# Appendix: Minimum cell pitch from cumulative write disturb

A reset pulse heats one cell of a phase-change array, the aggressor. Conduction raises the temperature of a neighbouring cell, the victim, which stores its bit as a glass, and each pulse advances the crystallisation of that glass. The minimum pitch is the smallest centre-to-centre distance $p$ at which the victim still holds its bit after $N$ such pulses.

## A.1 Premises and conventions

Temperatures are absolute and $k_B$ is Boltzmann's constant. The running time is $\tau$, and the symbol $t$ is reserved for the width of one pulse. The array is in service for $0\le\tau\le L$.

**P1. Medium.** The cells lie in an infinite, homogeneous, isotropic medium of constant thermal diffusivity $D$. Heat moves by conduction, and there are no sources outside the aggressor. The victim has the thermal properties of the medium and releases no latent heat. The temperature is $T_0$ throughout the medium at $\tau=0$, and it tends to $T_0$ far from the aggressor at all times.

**P2. Hot spot.** The aggressor is a sphere of radius $a$ whose surface temperature is prescribed:

$$
T(a,\tau)=T_0+\Delta T\,w(\tau),\qquad \Delta T=T_p-T_0>0,\qquad \int_0^L w\,d\tau=Nt. \tag{A1}
$$

Here $T_p$ is the peak surface temperature. The drive $w$ satisfies $0\le w\le1$ and vanishes outside the service interval. For rectangular pulses, $w=1$ during $N$ disjoint intervals of width $t$ and $w=0$ otherwise. For pulses of another shape, the integral in (A1) defines $t$ as their equivalent width.

**P3. Victim.** The glass is represented by one point at distance $p>a$ from the centre of the hot spot. It is fully amorphous at $\tau=0$ and is not rewritten during the service interval.

**P4. Kinetics.** The crystalline fraction $X$ of the glass obeys a separable rate law,

$$
\frac{dX}{d\tau}=k(T)\,f(X). \tag{A2}
$$

The function $f$ is independent of temperature and positive for $0<X<1$, and $1/f$ is integrable at $X=0$. We take the solution with $X>0$ for $\tau>0$. The bit survives as long as $X\le X_f$, where $X_f<1$ is a fixed failure threshold. At constant temperature the threshold is reached after the crystallisation time

$$
t_x(T)=t_0\exp\!\left(\frac{E}{k_BT}\right), \tag{A3}
$$

with a prefactor $t_0>0$ and an activation energy $E>0$ that are constant between $T_0$ and $T_p$.

**P5. Quasi-static heating.** The pulses are rectangular. During each pulse the victim is at the steady-state temperature belonging to a hot spot at $T_p$, and between pulses it is at $T_0$.

**P6. Pulse damage alone.** Crystallisation between the pulses is left out of the count.

The main result, derived in Section A.4, uses P1 to P6. Section A.6 removes P6, and Section A.7 removes P5 as well.

## A.2 Temperature of the victim

### Steady state

By P1 and P2 the temperature rise $u=T-T_0$ is spherically symmetric. For $r>a$ it obeys the heat equation

$$
\frac{\partial u}{\partial\tau}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial u}{\partial r}\right).
$$

Put $v=ru$. Then $r^2\,\partial_r u=r\,\partial_r v-v$, whose radial derivative is $r\,\partial_r^2v$. The equation therefore becomes one-dimensional:

$$
\frac{\partial v}{\partial\tau}=D\,\frac{\partial^2v}{\partial r^2}. \tag{A4}
$$

In a steady state $\partial_r^2v=0$, so $v=A+Br$ and $u=A/r+B$. The condition $u\to0$ at large $r$ gives $B=0$, and the condition $u(a)=\Delta T$ gives $A=a\,\Delta T$. The steady temperature of the victim is thus

$$
T_n(p)=T_0+(T_p-T_0)\,\frac{a}{p}. \tag{A5}
$$

It falls monotonically from $T_p$ to $T_0$ as $p$ grows from $a$ to infinity. It is independent of $D$, because P2 prescribes the temperature of the source.

### Response to a step

Let the surface be raised to $T_p$ at $\tau=0$ and held there. We seek a solution of (A4) of the form $v=a\,\Delta T\,F(\eta)$, with $\eta=(r-a)/(2\sqrt{D\tau})$. The derivatives are

$$
\frac{\partial F}{\partial\tau}=-\frac{\eta}{2\tau}F',\qquad D\,\frac{\partial^2F}{\partial r^2}=\frac{1}{4\tau}F'',
$$

so that $F''+2\eta F'=0$ and $F'\propto e^{-\eta^2}$. The surface condition requires $F(0)=1$. The initial condition and the condition at large $r$ both require $F(\infty)=0$. Hence $F$ is the complementary error function, and

$$
u=\Delta T\,\frac{a}{r}\,S(r,\tau),\qquad S(r,\tau)=\operatorname{erfc}\!\left(\frac{r-a}{2\sqrt{D\tau}}\right). \tag{A6}
$$

For $r>a$ the factor $S$ rises monotonically in time from 0 to 1, and at a fixed time it decreases with $r$. We set $S=0$ for $\tau\le0$. Its time derivative is

$$
h(r,\tau)=\frac{r-a}{2\sqrt{\pi D}\;\tau^{3/2}}\exp\!\left[-\frac{(r-a)^2}{4D\tau}\right]\ge0,\qquad \int_0^\infty h\,d\tau=1, \tag{A7}
$$

where the integral is the total rise of $S$.

### Response to a train of pulses

The heat equation is linear and its coefficients do not depend on time. By Duhamel's principle the response to a general drive is the superposition of the responses to its steps. An integration by parts turns this superposition into a convolution with $h$:

$$
T(p,\tau)=T_0+\bigl[T_n(p)-T_0\bigr]W(\tau),\qquad W(\tau)=\int_0^\tau h(p,\tau-\sigma)\,w(\sigma)\,d\sigma. \tag{A8}
$$

Two properties of $W$ follow from (A7). First, $W$ is an average of values of $w$ with non-negative weights whose sum is at most 1. Second, the integrand is non-negative, so the order of the integrations over $\tau$ and $\sigma$ may be exchanged, and the area under $W$ equals the area under $w$. Thus

$$
0\le W\le1,\qquad \int_0^\infty W\,d\tau=Nt. \tag{A9}
$$

For a single rectangular pulse that starts at $\tau=0$, the convolution gives

$$
W(\tau)=S(p,\tau)-S(p,\tau-t). \tag{A10}
$$

As $D\to\infty$ at fixed $p$, the step response tends to 1 at every positive time, and $W$ tends to $w$ away from the pulse edges. Premise P5 is this limit.

## A.3 Accumulation of damage

Define

$$
G(X)=\int_0^X\frac{dX'}{f(X')}.
$$

By P4 this integral exists and increases strictly with $X$. A constant factor can be moved between $k$ and $f$ without changing (A2), and we choose it so that $G(X_f)=1$. The chain rule and (A2) give $dG/d\tau=k(T)$. Since $X=0$ at the start,

$$
G\bigl(X(\tau)\bigr)=\int_0^\tau k\bigl(T(\sigma)\bigr)\,d\sigma .
$$

At constant temperature the right-hand side is $k\tau$, which reaches 1 at $\tau=1/k$. Comparison with (A3) identifies the rate:

$$
k(T)=\frac{1}{t_x(T)}=\frac{1}{t_0}\exp\!\left(-\frac{E}{k_BT}\right). \tag{A11}
$$

This rate increases strictly with $T$. Because $G$ is strictly increasing, the survival condition $X(L)\le X_f$ is equivalent to

$$
\Omega\equiv\int_0^L\frac{d\tau}{t_x\bigl(T(p,\tau)\bigr)}\le1. \tag{A12}
$$

We call $\Omega$ the damage. Each time interval uses up the fraction of the lifetime given by its duration divided by the crystallisation time at its temperature. These fractions add, whatever their order.

The Johnson–Mehl–Avrami–Kolmogorov law in its isokinetic form, with a constant exponent $n$ and with the temperature entering through the single rate $k(T)$, is a case of P4. Write it as

$$
X=1-\exp\bigl[-(c\,\Omega)^n\bigr],\qquad c=\bigl[-\ln(1-X_f)\bigr]^{1/n},
$$

with $\Omega$ accumulated up to the time considered, so that $X=X_f$ at $\Omega=1$. Differentiation gives (A2) with

$$
f(X)=n\,c\,(1-X)\bigl[-\ln(1-X)\bigr]^{(n-1)/n}.
$$

Once $t_x(T)$ is specified, neither $n$ nor $X_f$ appears in the criterion (A12).

## A.4 The minimum pitch

Under P5 the victim spends a total time $Nt$ at the temperature $T_n(p)$. Under P6 the remaining time contributes nothing. The damage is therefore

$$
\Omega=\frac{Nt}{t_x(T_n)}=\frac{Nt}{t_0}\exp\!\left(-\frac{E}{k_BT_n}\right). \tag{A13}
$$

The logarithm is an increasing function, so $\Omega\le1$ is equivalent to

$$
\frac{E}{k_BT_n}\ge\Lambda,\qquad \Lambda\equiv\ln\frac{Nt}{t_0}.
$$

Suppose that $Nt>t_0$. Then $\Lambda>0$, and multiplying by the positive quantity $T_n/\Lambda$ preserves the inequality:

$$
T_n\le T_d,\qquad T_d\equiv\frac{E}{k_B\ln(Nt/t_0)}. \tag{A14}
$$

The disturb temperature $T_d$ satisfies $t_x(T_d)=Nt$. It is the temperature at which the glass lasts for the summed duration of all the pulses.

Inserting (A5) in (A14) gives

$$
(T_p-T_0)\,\frac{a}{p}\le T_d-T_0 .
$$

Suppose further that $T_d>T_0$. Multiplication by the positive quantity $p/(T_d-T_0)$ then yields the result:

$$
\boxed{\,p\ge p_{\min}=a\,\frac{T_p-T_0}{T_d-T_0},\qquad T_d=\frac{E}{k_B\ln(Nt/t_0)}\,} \tag{A15}
$$

Every step is reversible, so under P1 to P6 this condition is both necessary and sufficient for survival. It restricts the allowed range $p>a$ when $p_{\min}>a$, that is, when $T_d<T_p$. The range of (A15) is thus $Nt>t_0$ and $T_0<T_d<T_p$.

Since $t_x$ decreases strictly with temperature and $t_x(T_d)=Nt$, this range can be written as a single window for the summed pulse time:

$$
t_x(T_p)<Nt<t_x(T_0). \tag{A16}
$$

The left inequality contains $Nt>t_0$, because $t_x(T_p)>t_0$. The two cases outside the window follow from (A13) and from $T_0<T_n<T_p$:

- If $Nt\le t_x(T_p)$, then $\Omega<1$ for every $p>a$, and disturb sets no limit on the pitch. This case includes $Nt\le t_0$, for which (A14) defines no finite positive temperature.
- If $Nt\ge t_x(T_0)$, then $\Omega>1$ for every finite $p$, and no pitch is sufficient.

Solving $\Omega=1$ for $N$ instead of $p$ gives the upper limit on the number of pulses at a given pitch:

$$
N_{\max}(p)=\frac{t_0}{t}\exp\!\left[\frac{E}{k_B\,(T_0+\Delta T\,a/p)}\right]. \tag{A17}
$$

## A.5 Dependence on the parameters

The pitch (A15) is proportional to the radius $a$ and to the temperature rise $\Delta T$. The number and the width of the pulses enter through their product. From $T_d=E/(k_B\Lambda)$ we have $dT_d/d\Lambda=-T_d/\Lambda$, and $d\Lambda=d\ln N$ at fixed $t$. Hence

$$
\frac{\partial\ln p_{\min}}{\partial\ln N}=-\frac{1}{T_d-T_0}\frac{dT_d}{d\Lambda}=\frac{T_d}{\Lambda\,(T_d-T_0)}. \tag{A18}
$$

This derivative is positive, so a larger number of pulses requires a larger pitch. At fixed $T_p$ the dependence on the ambient temperature is

$$
\frac{\partial p_{\min}}{\partial T_0}=a\,\frac{T_p-T_d}{(T_d-T_0)^2}, \tag{A19}
$$

which is also positive within the window (A16).

To find the role of the activation energy, define

$$
\Lambda_0=\frac{E}{k_BT_0},\qquad M=\Lambda_0-\Lambda=\ln\frac{t_x(T_0)}{Nt}.
$$

Then $T_d/T_0=\Lambda_0/\Lambda$, so that $T_d-T_0=T_0M/\Lambda$, and (A15) becomes

$$
p_{\min}=a\,\frac{\Delta T}{T_0}\,\frac{\Lambda}{M}=a\,\frac{\Delta T}{T_0}\left(\frac{E}{k_BT_0M}-1\right). \tag{A20}
$$

The pitch diverges as $M\to0$, where the summed pulse time approaches the ambient lifetime $t_x(T_0)$.

The effect of $E$ depends on what is held fixed. At fixed $t_0$, raising $E$ leaves $\Lambda$ unchanged and increases $M$, so the pitch falls. At fixed ambient lifetime, $M$ is constant, and the second form of (A20) shows that the pitch rises linearly with $E$. The latter behaviour follows from writing (A3) as

$$
t_x(T)=t_x(T_0)\exp\!\left[-\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].
$$

Of two glasses that obey (A3) and have the same lifetime at $T_0$, the one with the larger activation energy crystallises sooner at temperatures $T_0<T\le T_p$.

## A.6 Ageing between the pulses

We now remove P6 and keep P5 and the window (A16). The victim spends the time $L-Nt$ at $T_0$. With $k_0=k(T_0)$, the damage (A12) is

$$
\Omega=Nt\,k(T_n)+(L-Nt)\,k_0=Lk_0+Nt\,\bigl[k(T_n)-k_0\bigr]. \tag{A21}
$$

If $Lk_0\ge1$, the second form exceeds 1 at every finite pitch. We therefore require $Lk_0<1$ and define the damage accumulated between the pulses,

$$
b=(L-Nt)\,k_0<1-Nt\,k_0 .
$$

Survival is now equivalent to $Nt\,k(T_n)\le1-b$. This is the condition of Section A.4 with $Nt$ replaced by $Nt/(1-b)$, so the same steps give

$$
p\ge p_L=a\,\frac{T_p-T_0}{T_L-T_0},\qquad T_L=\frac{E}{k_B\ln\dfrac{Nt}{(1-b)\,t_0}}. \tag{A22}
$$

The inequality for $b$ implies $Nt\le Nt/(1-b)<t_x(T_0)$. It follows that $T_0<T_L\le T_d$ and $p_L\ge p_{\min}$. The two pitches coincide when $b=0$.

## A.7 Bounds at finite thermal diffusivity

We now remove P5 as well and use the full temperature history (A8), keeping (A16) and $Lk_0<1$.

### A sufficient pitch

Differentiating (A11) twice gives

$$
\frac{d^2k}{dT^2}=k(T)\,\frac{E}{k_BT^3}\left(\frac{E}{k_BT}-2\right). \tag{A23}
$$

We add the premise $T_p<E/(2k_B)$, under which $k$ is convex between $T_0$ and $T_p$. By (A8) and (A9), the temperature of the victim at any instant is the weighted mean $(1-W)T_0+WT_n$. A convex function lies on or below its chord, so

$$
k\bigl(T(p,\tau)\bigr)\le k_0+W(\tau)\,\bigl[k(T_n)-k_0\bigr].
$$

Integrate this inequality over the service interval. The bracket is positive, and by (A9) the integral of $W$ over that interval is at most $Nt$. Therefore

$$
\Omega\le Lk_0+Nt\,\bigl[k(T_n)-k_0\bigr]. \tag{A24}
$$

The right-hand side is the quasi-static damage (A21). Consequently $p\ge p_L$ guarantees survival for every diffusivity and for every pulse shape and spacing allowed by P2. The heat left over from earlier pulses is included, since $W$ in (A8) contains the whole train.

### A necessary pitch

For a bound in the other direction, take rectangular pulses. Choose a fraction $\varphi$ with $0<\varphi<1$ and $(1-\varphi)Nt>t_0$, and consider the part of each pulse that remains after a time $\varphi t$ has elapsed.

Earlier pulses make non-negative contributions to $W$, because $h\ge0$. The current pulse contributes at least $S(p,\varphi t)$, because $S$ increases with time. Since $S$ decreases with distance, every pitch in the range $a<p\le p_{\min}$ has, during this part of the pulse,

$$
W\ge s_\varphi\equiv\operatorname{erfc}\!\left(\frac{p_{\min}-a}{2\sqrt{D\varphi t}}\right). \tag{A25}
$$

These parts of the pulses last $(1-\varphi)Nt$ in total. The rate is positive at all other times and increases with temperature, so

$$
\Omega\ge(1-\varphi)\,Nt\;k\!\left(T_0+s_\varphi\,\Delta T\,\frac ap\right).
$$

By the steps of Section A.4, the right-hand side exceeds 1 when

$$
p<p_-=s_\varphi\,a\,\frac{T_p-T_0}{T_\varphi-T_0},\qquad T_\varphi=\frac{E}{k_B\ln\bigl[(1-\varphi)Nt/t_0\bigr]}. \tag{A26}
$$

Because $s_\varphi<1$ and $T_\varphi>T_d$, we have $p_-<p_{\min}$. Every pitch between $a$ and $p_-$ thus lies in the range for which (A25) was derived.

For rectangular pulses at finite $D$, the victim therefore fails when $a<p<p_-$ and survives when $p\ge p_L$, with

$$
p_-<p_{\min}\le p_L. \tag{A27}
$$

As $D\to\infty$ at fixed $\varphi$, the factor $s_\varphi$ tends to 1. Letting $\varphi\to0$ afterwards sends $T_\varphi$ to $T_d$ and $p_-$ to $p_{\min}$. The upper bound $p_L$ tends to $p_{\min}$ as $b\to0$. In these limits the two bounds close on (A15).

## A.8 Extended glass and several aggressors

Two further extensions follow under P5 and P6. First, replace the point of P3 by a sphere of glass of radius $\rho$, centred at distance $p$ and lying outside the hot spot. Let P4 hold at each point, and require every point to survive. By (A5) the hottest point is the one nearest to the aggressor, at distance $p-\rho$. Applying (A15) to that point gives

$$
p\ge\rho+p_{\min}. \tag{A28}
$$

Second, let a point victim have $z$ aggressors at the same distance $p$. Let each deliver $N$ pulses, with no two pulses overlapping in time, and let each produce the field (A5) while it is active. By (A12) their damages add, so $\Omega=zNt/t_x(T_n)$. The result (A15) and its window (A16) then hold with $N$ replaced by $zN$.

## A.9 Numerical illustration

Consider a model of a Ge₂Sb₂Te₅ array in which a cell must survive $N$ = 10⁹ resets of one neighbour. The array operates at $T_0$ = 360 K for a service time $L$ = 3 × 10⁸ s. The remaining inputs are assumed parameters of the model, so the results belong to the model and are not measured properties of Ge₂Sb₂Te₅.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Hot-spot radius | $a$ | 10 nm |
| Peak surface temperature | $T_p$ | 900 K |
| Width of the rectangular pulse | $t$ | 50 ns |
| Activation energy | $E$ | 2.5 eV |
| Prefactor | $t_0$ | 10⁻²⁴ s |
| Thermal diffusivity | $D$ | 5 × 10⁻⁷ m²/s |

**Range.** The summed pulse time is $Nt$ = 50 s. Equation (A3) gives $t_x(T_p)$ = 9.99 × 10⁻¹¹ s and $t_x(T_0)$ = 9.96 × 10¹⁰ s, so the window (A16) is satisfied.

**Minimum pitch.** The logarithm is $\Lambda$ = 59.17, and (A14) gives $T_d$ = 490.3 K. The victim may thus be heated by at most 130.3 K, while the hot spot rises by 540 K. The ratio of these rises is $p_{\min}/a$ = 4.15, and (A15) gives $p_{\min}$ = 41.5 nm.

**Sensitivity.** At nine tenths of this pitch the victim reaches 505 K, and (A17) limits the number of resets to 1.8 × 10⁸, below the requirement. The logarithmic derivative (A18) is 0.0636. By (A19) the pitch grows by 0.241 nm per kelvin of ambient temperature. The table gives (A15) for the required count and for one smaller and one larger count, all within the window (A16).

| Resets $N$ | $\Lambda$ | $T_d$ (K) | $p_{\min}$ (nm) |
|---|---|---|---|
| 10⁶ | 52.3 | 555 | 27.7 |
| 10⁹ | 59.2 | 490 | 41.5 |
| 10¹² | 66.1 | 439 | 68.3 |

**Geometry.** With 4 equidistant aggressors, each delivering the required number of resets, the minimum pitch becomes 45.4 nm. With one aggressor and a sphere of glass of assumed radius $\rho$ = 10 nm, (A28) gives 51.5 nm. The remaining steps return to one aggressor and a point victim.

**Ageing.** The condition $Lk_0<1$ holds, and the damage accumulated between pulses is $b$ = 0.0030. By (A22), $p_L$ exceeds $p_{\min}$ by 0.0080 nm.

**Finite diffusivity.** The convexity premise holds, since $E/(2k_B)$ = 1.45 × 10⁴ K exceeds $T_p$. With $\varphi=1/2$, (A25) and (A26) give $s_\varphi$ = 0.842, $T_\varphi$ = 496.1 K and $p_-$ = 33.4 nm. The excess damage of a single pulse is the time integral of $k-k_0$ along the history given by (A8) and (A10), including the cooling after the pulse. Evaluated numerically and multiplied by $N$, it is 4.0 at $p_-$ and 0.076 at $p_L$, above and below 1 respectively.

The minimum pitch climbs ever more steeply with each decade of $N$, from 27.7 nm at 10⁶ resets to 68.3 nm at 10¹². The figure shows it together with the bounds $p_L$ and $p_-$ of (A22) and (A26), for $\varphi=1/2$ and with all other inputs held at the values above. On this scale the sufficient pitch $p_L$ cannot be told from $p_{\min}$, while $p_-$ falls further below it as $N$ grows, so the interval in which the two bounds leave survival undecided widens.

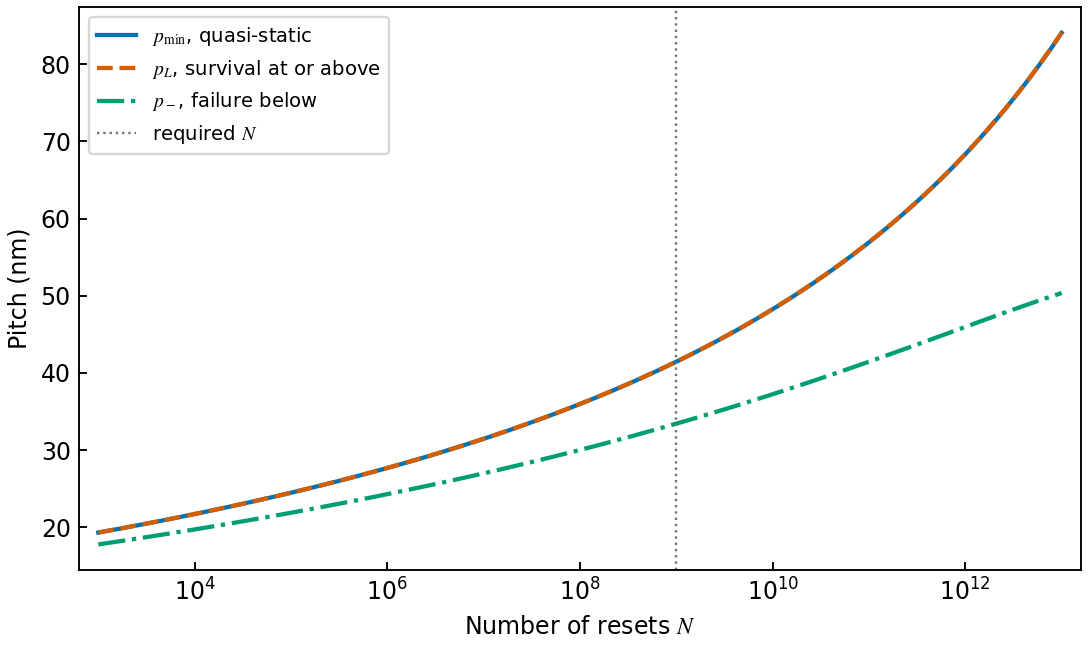

At the assumed diffusivity, and for any spacing of the pulses within the service time, the model cell therefore loses its bit at pitches below 33.4 nm and survives 10⁹ neighbour resets at pitches of at least $p_L$ = 41.46 nm. Under the quasi-static premises P1 to P6, its minimum pitch is **41.5 nm**.